# How do flip-flop rates give a spin diffusion coefficient?

## Question

Identical spins 1/2 sit on a rigid lattice in a strong magnetic field and interact through their dipolar fields. A flip-flop exchanges the orientations of two of them, so it moves Zeeman energy while every nucleus stays in place. How does one get from this to a diffusion equation, with the numerical factors included? Can the same coefficient be obtained from the reversible quantum dynamics, without writing down a rate equation? I would like to know what each argument assumes, and what comes out for $^{19}$F in CaF$_2$ with the field along [001] and along [111].

## Answer

Under the premises set out below, the magnetization $M$ along the field obeys

$$\frac{\partial M}{\partial t}=\sum_{\alpha\beta}D_{\alpha\beta}\,\partial_\alpha\partial_\beta M,\qquad D_{\alpha\beta}=\frac12\sum_{j\ne i}W_{ij}\,r_{ij}^\alpha r_{ij}^\beta,\qquad W_{ij}=\frac{\pi}{8}\,b_{ij}^2\,f_{ij}(0).\tag{1}$$

Here $\mathbf r_{ij}=\mathbf r_i-\mathbf r_j$ joins two sites, $\alpha$ and $\beta$ label Cartesian components, $b_{ij}$ is the dipolar coupling, and $f_{ij}$ is the distribution of the frequency mismatch of the pair. Route 1 obtains (1) from transition probabilities and a master equation. Route 2 obtains the same $D_{\alpha\beta}$ from the autocorrelation of a current operator.

### Hamiltonian and conventions

Take $N\to\infty$ spins 1/2 with gyromagnetic ratio $\gamma>0$ on a Bravais lattice of number density $n$, in a uniform field $B_0$ along $z$. Units are SI, spin operators are dimensionless, and Hamiltonians are divided by $\hbar$, so that they are angular frequencies.

Assume that $\gamma B_0$ is much larger than the dipolar couplings, and keep the secular part of the interaction, which commutes with the total $I^z$. In the frame rotating at the Larmor frequency the Hamiltonian is $H=H_0+H_1$, with

$$H_0=\sum_{i<j}b_{ij}I_i^zI_j^z,\qquad H_1=-\frac14\sum_{i<j}b_{ij}\left(I_i^+I_j^-+I_i^-I_j^+\right),\tag{2}$$

$$b_{ij}=\frac{\mu_0}{4\pi}\,\gamma^2\hbar\,\frac{1-3\cos^2\theta_{ij}}{r_{ij}^3}.\tag{3}$$

The angle $\theta_{ij}$ lies between $\mathbf r_{ij}$ and the field. The term $H_1$ produces the flip-flops, and $H_0$ gives each spin a local field.

For a pair $i,j$, call the other spins spectators, with quantum numbers $m_k=\pm\frac12$. The eigenvalue of $H_0$ for $\uparrow_i\downarrow_j$ exceeds that for $\downarrow_i\uparrow_j$ by the mismatch

$$\omega_{ij}=\sum_{k\ne i,j}(b_{ik}-b_{jk})\,m_k.\tag{4}$$

Assume weak polarization, so that to leading order the $m_k$ are independent and take both signs with equal probability. The resulting distribution $f_{ij}(\omega)$ of the mismatch is even, and its variance is

$$\sigma_{ij}^2=\frac14\sum_{k\ne i,j}(b_{ik}-b_{jk})^2.\tag{5}$$

The normalization is $\int f_{ij}\,d\omega=1$, over angular frequency. A line shape normalized over ordinary frequency is $\tilde f=2\pi f$, and in terms of it the rate in (1) reads $b_{ij}^2\tilde f_{ij}(0)/16$. Assume also that $f_{ij}$ has an absolutely integrable Fourier transform, and that $f_{ij}(0)$ tends to a finite limit $f_\infty$ for distant pairs.

### Route 1: golden rule and master equation

**The rate for one pair.** Treat $H_1$ as a perturbation on the eigenstates of $H_0$. Its matrix element between $\uparrow_i\downarrow_j$ and $\downarrow_i\uparrow_j$ is $-b_{ij}/4$. First-order perturbation theory, averaged over the spectators, gives the probability of an exchange within a time $t$:

$$P_{ij}(t)=\frac{b_{ij}^2}{16}\int_{-\infty}^{\infty}f_{ij}(\omega)\,\frac{\sin^2(\omega t/2)}{(\omega/2)^2}\,d\omega.$$

The second factor in the integrand is a peak of area $2\pi t$ and width of order $1/t$. When $t$ is long enough that $f_{ij}$ varies little across this peak, $f_{ij}(0)$ can be taken outside the integral. Then $P_{ij}=W_{ij}t$, with

$$W_{ij}=2\pi\,\frac{b_{ij}^2}{16}\,f_{ij}(0)=\frac{\pi}{8}\,b_{ij}^2f_{ij}(0).\tag{6}$$

The reverse exchange has the same matrix element and the opposite mismatch, so it has the same rate.

**The master equation.** Assume that the exchanges form a Markov process with these fixed rates. Spin $i$ turns up through an exchange that starts from $\downarrow_i\uparrow_j$, and turns down through one that starts from $\uparrow_i\downarrow_j$:

$$\frac{d}{dt}\Pr(\uparrow_i)=\sum_{j\ne i}W_{ij}\left[\Pr(\downarrow_i\uparrow_j)-\Pr(\uparrow_i\downarrow_j)\right].$$

Adding and subtracting $\Pr(\uparrow_i\uparrow_j)$ turns the bracket into $\Pr(\uparrow_j)-\Pr(\uparrow_i)$. The equation therefore closes on single-spin quantities without any factorization of the pair probabilities. For the polarizations $p_i=2\Pr(\uparrow_i)-1$ it reads

$$\frac{dp_i}{dt}=\sum_{j\ne i}W_{ij}\,(p_j-p_i).\tag{7}$$

**Coarse-graining.** On a Bravais lattice $W_{ij}$ is a function of $\mathbf r_{ij}$, and it is even because $W_{ij}=W_{ji}$. Insert a plane wave $p_i\propto e^{i\mathbf q\cdot\mathbf r_i-\lambda t}$ into (7). The sine terms cancel between $\mathbf r_{ij}$ and $-\mathbf r_{ij}$, which leaves

$$\lambda(\mathbf q)=\sum_{j\ne i}W_{ij}\left[1-\cos(\mathbf q\cdot\mathbf r_{ij})\right].\tag{8}$$

The rates fall as $r^{-6}$, so $\sum_jW_{ij}r_{ij}^2$ converges in three dimensions. Since $0\le1-\cos u\le u^2/2$, dominated convergence allows the limit of small $q$ to be taken term by term:

$$\lambda(\mathbf q)=\sum_{\alpha\beta}q_\alpha q_\beta\;\frac12\sum_{j\ne i}W_{ij}\,r_{ij}^\alpha r_{ij}^\beta+o(q^2).$$

Now let the magnetization $M=n\gamma\hbar p/2$ be a superposition of long waves. Replacing $q_\alpha q_\beta$ by $-\partial_\alpha\partial_\beta$ gives the diffusion equation and the tensor in (1).

A local spin temperature $T_s$ is defined by $p=\tanh(\hbar\gamma B_0/2k_BT_s)$. At weak polarization $M$ is proportional to $1/T_s$, so the inverse spin temperature diffuses with the same tensor.

**The first correction.** The sum $\sum_jW_{ij}r_{ij}^4$ diverges, so the expansion of (8) does not continue with a $q^4$ term. The diffusive rate exceeds (8) by $\sum_jW_{ij}\,h(\mathbf q\cdot\mathbf r_{ij})$, where $h(u)=u^2/2-1+\cos u$. As $q\to0$ this sum is governed by distances of order $1/q$ and becomes an integral. At those distances

$$W_{ij}\to w\,\frac{(1-3\cos^2\theta)^2}{r^6},\qquad w=\frac{\pi}{8}\left(\frac{\mu_0\gamma^2\hbar}{4\pi}\right)^2f_\infty.$$

For $\mathbf q$ along the field, the substitution $u=qr|\cos\theta|$ separates a radial and an angular factor:

$$\int_0^\infty\frac{h(u)}{u^4}\,du=\frac16\int_0^\infty\frac{\sin u}{u}\,du=\frac{\pi}{12},\qquad\int(1-3\cos^2\theta)^2\,|\cos\theta|^3\,d\Omega=\frac{3\pi}{2}.$$

The radial integral has been integrated by parts three times. With $D_\parallel=D_{zz}$ the result is

$$\lambda=D_\parallel q^2-\frac{\pi^2}{8}\,n\,w\,q^3+o(q^3).\tag{9}$$

### Route 2: autocorrelation of the spin current

This route starts again from (2) and works with Heisenberg operators. Averages are normalized traces, $\langle X\rangle=2^{-N}\,\mathrm{Tr}\,X$.

**The current operator.** Write $A_{ij}=I_i^+I_j^-$. The operator $I_i^z$ commutes with $H_0$, and $[I^z,I^\pm]=\pm I^\pm$, so

$$\dot I_i^z=i[H,I_i^z]=\sum_{j\ne i}K_{ij},\qquad K_{ij}=\frac{i\,b_{ij}}{4}\left(A_{ij}-A_{ij}^\dagger\right).\tag{10}$$

Because $K_{ji}=-K_{ij}$, this is a continuity equation in which $K_{ij}$ is the flow from $j$ to $i$. For the Fourier component $I_{\mathbf q}=\sum_ie^{-i\mathbf q\cdot\mathbf r_i}I_i^z$ it gives

$$\dot I_{\mathbf q}=\sum_{i<j}\left(e^{-i\mathbf q\cdot\mathbf r_i}-e^{-i\mathbf q\cdot\mathbf r_j}\right)K_{ij}.$$

To first order in $q$ this is $-i\,\mathbf q\cdot\mathbf J$, with the total current

$$\mathbf J=\sum_{i<j}\mathbf r_{ij}K_{ij}.$$

**The diffusion tensor as a time integral.** Prepare a weak magnetization wave, with a density operator proportional to $1+\epsilon(I_{\mathbf q}+I_{\mathbf q}^\dagger)$ to first order in $\epsilon$. Since $\langle I_{\mathbf q}I_{\mathbf q}^\dagger\rangle=N/4$, its amplitude relative to the initial one is

$$C(\mathbf q,t)=\frac4N\left\langle I_{\mathbf q}(t)\,I_{\mathbf q}^\dagger\right\rangle.$$

The initial value is 1. The initial slope is proportional to $\mathrm{Tr}\,(H[I_{\mathbf q},I_{\mathbf q}^\dagger])$, which vanishes because all the $I_i^z$ commute. The trace is invariant under a shift of time, so one time derivative can be moved to the second operator at the cost of a sign:

$$\ddot C=-\frac4N\left\langle\dot I_{\mathbf q}(t)\,\dot I_{\mathbf q}^\dagger(0)\right\rangle=-\sum_{\alpha\beta}q_\alpha q_\beta\,\Phi_{\alpha\beta}(t)+o(q^2),\qquad\Phi_{\alpha\beta}(t)=\frac4N\left\langle J_\alpha(t)J_\beta\right\rangle.$$

Integrating twice gives

$$C(\mathbf q,t)=1-\sum_{\alpha\beta}q_\alpha q_\beta\int_0^t(t-\tau)\,\Phi_{\alpha\beta}(\tau)\,d\tau+o(q^2).$$

Assume that $\Phi_{\alpha\beta}$ is absolutely integrable. At long times the integral then grows as $t\int_0^\infty\Phi_{\alpha\beta}\,d\tau$. A diffusing wave has $C=\exp(-t\sum D_{\alpha\beta}q_\alpha q_\beta)$, and matching the terms of order $q^2$ gives the Green–Kubo formula

$$D_{\alpha\beta}=\int_0^\infty\Phi_{\alpha\beta}(t)\,dt,\tag{11}$$

where the part symmetric in $\alpha$ and $\beta$ is meant. Up to this point the time evolution is that of the full $H$.

**Evaluating the correlation.** Replace $H_1$ by $\eta H_1$, with a bookkeeping parameter $\eta$. The current is proportional to $\eta$, so the leading term of $\Phi_{\alpha\beta}$, of order $\eta^2$, follows from evolving $\mathbf J$ with $H_0$. Keep this term and set $\eta=1$.

The product $I_i^zI_j^z$ has the value $-\frac14$ in both states that $A_{ij}$ connects, so it commutes with $A_{ij}$. The couplings to the spectators give

$$[H_0,A_{ij}]=\hat\omega_{ij}A_{ij},\qquad\hat\omega_{ij}=\sum_{k\ne i,j}(b_{ik}-b_{jk})\,I_k^z.$$

The operator $\hat\omega_{ij}$ commutes with $H_0$ and with $A_{ij}$, and therefore $A_{ij}(t)=e^{i\hat\omega_{ij}t}A_{ij}$.

A product of these operators has zero trace unless every raised spin is lowered again. Terms of $\langle J_\alpha(t)J_\beta\rangle$ that involve two different pairs therefore vanish. Within one pair, $\langle A_{ij}A_{ij}^\dagger\rangle=\langle A_{ij}^\dagger A_{ij}\rangle=\frac14$, and the trace over the spectators factorizes:

$$\left\langle K_{ij}(t)K_{ij}\right\rangle=\frac{b_{ij}^2}{32}\,G_{ij}(t),\qquad G_{ij}(t)=\left\langle e^{i\hat\omega_{ij}t}\right\rangle=\prod_{k\ne i,j}\cos\frac{(b_{ik}-b_{jk})\,t}{2}.$$

By translation invariance, the sum over pairs is $N/2$ times the sum over the partners of one site. Hence

$$\Phi_{\alpha\beta}(t)=\frac1{16}\sum_{j\ne i}b_{ij}^2\,r_{ij}^\alpha r_{ij}^\beta\,G_{ij}(t).\tag{12}$$

**The time integral.** The eigenvalues of $\hat\omega_{ij}$ are the mismatches (4), and the trace weights all spectator states equally. Thus $G_{ij}(t)=\int f_{ij}(\omega)\,e^{i\omega t}\,d\omega$. Since $G_{ij}$ is even, Fourier inversion at $\omega=0$ gives $\int_0^\infty G_{ij}\,dt=\pi f_{ij}(0)$. Inserting (12) into (11) and integrating term by term yields

$$D_{\alpha\beta}=\frac{\pi}{16}\sum_{j\ne i}b_{ij}^2\,f_{ij}(0)\,r_{ij}^\alpha r_{ij}^\beta.\tag{13}$$

This is the tensor in (1), obtained without introducing a transition rate.

### Scaling with the gyromagnetic ratio and the density

Introduce the length $\ell=n^{-1/3}$ and the frequency $b_0=\mu_0\gamma^2\hbar/4\pi\ell^3$. Write $\mathbf r_{ij}=\ell\,\boldsymbol\rho_{ij}$ and $b_{ij}=b_0\,g_{ij}$, so that $g_{ij}=(1-3\cos^2\theta_{ij})/\rho_{ij}^3$. Every mismatch (4) is proportional to $b_0$, so $f_{ij}(0)\propto1/b_0$. The rates are then proportional to the first power of $b_0$, and

$$D_{\alpha\beta}\propto b_0\ell^2=\frac{\mu_0}{4\pi}\,\gamma^2\hbar\,n^{1/3}.\tag{14}$$

The dimensionless factor is fixed by the shape of the lattice (type, axial ratios and angles) and the direction of the field. It does not depend on the magnitude of $B_0$.

### A model of fluorine in CaF₂

In the fluorite structure the anions form a simple cubic lattice whose spacing is half the cubic lattice constant $a$. The compiled value $a=$ 5.466 Å (Råsander 2015) gives $\ell=$ 2.733 Å. The model places a spin 1/2 on each fluorine site, with an assumed round value $\gamma=$ 2.5 × 10⁸ rad s⁻¹ T⁻¹, and no moment on the calcium sites. All the numbers below belong to this model. Its scales are $b_0=$ 3.23 × 10⁴ s⁻¹ and $b_0\ell^2=$ 2.41 × 10⁻¹⁵ m²/s.

Take each $f_{ij}$ to be a Gaussian with the variance (5), so that $f_{ij}(0)=1/(\sqrt{2\pi}\,\sigma_{ij})$. For distant pairs the cross term $\sum_kb_{ik}b_{jk}$ tends to zero, and the variance approaches

$$\sigma_\infty^2=\tfrac12\,b_0^2\,S,\qquad S=\sum_{k\ne i}g_{ik}^2.$$

If this common width is used for every pair, the coefficient along a unit vector $\mathbf e$ is

$$D_{\mathbf e}=\frac{\sqrt\pi}{16}\,b_0\ell^2\,\frac{T_{\mathbf e}}{\sqrt S},\qquad T_{\mathbf e}=\sum_{j\ne i}g_{ij}^2\,(\mathbf e\cdot\boldsymbol\rho_{ij})^2.\tag{15}$$

The direction [001] is a fourfold axis and [111] is a threefold axis. In both cases the tensor is therefore uniaxial, with $D_\parallel$ along the field and $D_\perp$ across it.

Each term of $S$ and $T_{\mathbf e}$ is a polynomial in the integer site coordinates divided by $\rho^{10}$. The identity $\rho^{-10}=\frac1{24}\int_0^\infty s^4e^{-s\rho^2}ds$ reduces each lattice sum to an integral over products of one-dimensional sums. For the infinite lattice this gives:

| Field | $S$ | $T_\parallel$ | $T_\perp$ | $\sigma_\infty$ (s⁻¹) |
|---|---|---|---|---|
| [001] | 13.4 | 11.4 | 3.96 | 8.34 × 10⁴ |
| [111] | 2.30 | 4.48 | 2.35 | 3.46 × 10⁴ |

A second version of the model gives each of the 26 sites in the first three neighbour shells its own width, by multiplying its term in $T_{\mathbf e}$ by $\sigma_\infty/\sigma_{ij}$. For these widths, (5) is summed over the spectators within four spacings of the midpoint of the pair along each cube axis. With the field along [001], the nearest pair along the field then has $\sigma_{ij}=$ 6.96 × 10⁴ s⁻¹ and $W_{ij}=$ 9400 s⁻¹.

| Field | Widths | $D_\parallel$ (m²/s) | $D_\perp$ (m²/s) |
|---|---|---|---|
| [001] | common | 8.3 × 10⁻¹⁶ | 2.9 × 10⁻¹⁶ |
| [001] | near pairs resolved | 9.4 × 10⁻¹⁶ | 3.3 × 10⁻¹⁶ |
| [111] | common | 7.9 × 10⁻¹⁶ | 4.1 × 10⁻¹⁶ |
| [111] | near pairs resolved | 8.0 × 10⁻¹⁶ | 4.7 × 10⁻¹⁶ |

In every row diffusion is faster along the field than across it. With the field along [111], the six nearest neighbours have $\cos^2\theta=\frac13$ and their couplings vanish. Turning the field from [001] to [111] lowers $T_\parallel$ by a factor of 2.53, but it also narrows the mismatch distribution by a factor of 2.41, which raises $f_\infty$. The two changes act in opposite directions in (15). The ratio of $D_\parallel$ for [001] to that for [111] is 1.05 with the common width and 1.2 with the near pairs resolved.

The plot below follows (15), with $\gamma$ and $\ell$ fixed, as the field turns through an angle $\psi$ from [001] through [111] to [110]; $D_\perp$ is averaged over the directions across the field, and the points are the tabulated values with separate widths for the near pairs. With the common width, $D_\parallel$ changes only moderately along this path and stays above the mean $D_\perp$ at every angle.

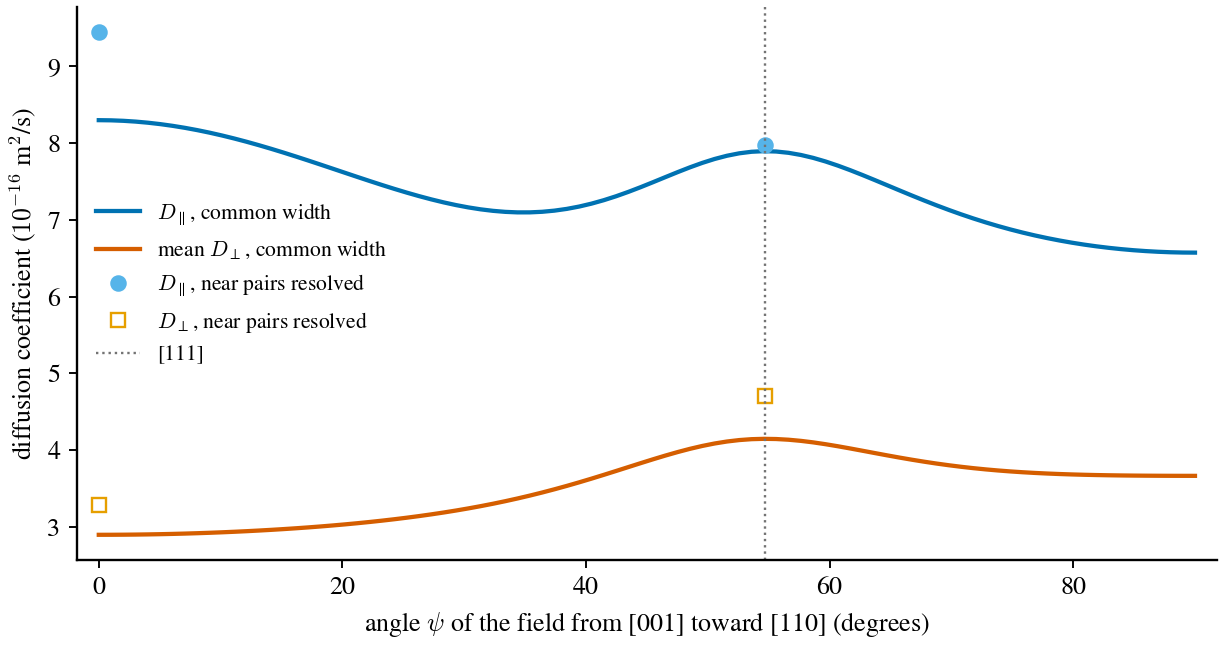

### What each route assumes

**Both routes** take a rigid Bravais lattice of identical spins 1/2, a uniform strong field, the secular Hamiltonian (2) and weak polarization. That Hamiltonian contains no coupling to lattice vibrations or impurities, so the total $I^z$ is conserved and (1) has no relaxation term. Both use the regularity of $f_{ij}$ stated after (5). Neither needs the Gaussian shape, which entered with the numerical model.

**Route 1** adds three premises.

1. There is a range of times long compared with $1/\sigma_{ij}$ and short compared with $1/\Gamma$, where $\Gamma=\sum_jW_{ij}$. The lower limit makes the transition probability linear in time. The upper limit justifies first-order perturbation theory with fixed spectators.
2. Between such intervals the phases are lost and the spectators return to the distribution $f_{ij}$. This Markov premise is where irreversibility enters, since an isolated pair with a fixed mismatch is a two-level system and oscillates.
3. The magnetization varies slowly in space. With the common width, (9) and (15) give a leading relative correction of magnitude $\pi^2q\ell/4T_\parallel$ to the decay rate. In the model this is 1% at a wavelength $2\pi/q$ of 37 nm for [001] and 95 nm for [111].

From the first two premises this route derives exponential decay at every wave vector, with the rate (8). The third reduces that decay to the diffusion equation.

**Route 2** also adds three premises.

1. The current correlation of the infinite lattice is absolutely integrable. This is where irreversibility enters on this route.
2. Long waves decay diffusively, with the coefficient found by taking $q\to0$ before $t\to\infty$. The route identifies $D_{\alpha\beta}$ by matching to this form and does not prove the form itself.
3. The current may be evolved with $H_0$ in place of $H$. This step removes the correlations between different pairs and turns (11) into the pair sum (13). Formula (11) itself does not depend on it.

The first premise of Route 1 and the third premise of Route 2 make the same omission: both leave out further flip-flops during the dephasing time $1/\sigma_{ij}$ of a pair. In the Gaussian model with a common width, the ratio of the flip-flop rate to the dephasing rate is

$$\frac{\Gamma}{\sigma_\infty}=\frac{\pi}{8}\,\frac{b_0^2S}{\sqrt{2\pi}\,\sigma_\infty^2}=\frac{\sqrt{2\pi}}{8}.$$

This equals 0.31 for every $\gamma$, density and field direction, because the same couplings $b_{ij}$ set both rates. None of these parameters can therefore be used to make the ratio tend to zero. The tensor in (1) is the time integral of (12), the leading-order term of the current correlation at fixed $t$, evaluated at full dipolar strength. The two routes give the same factors within that approximation.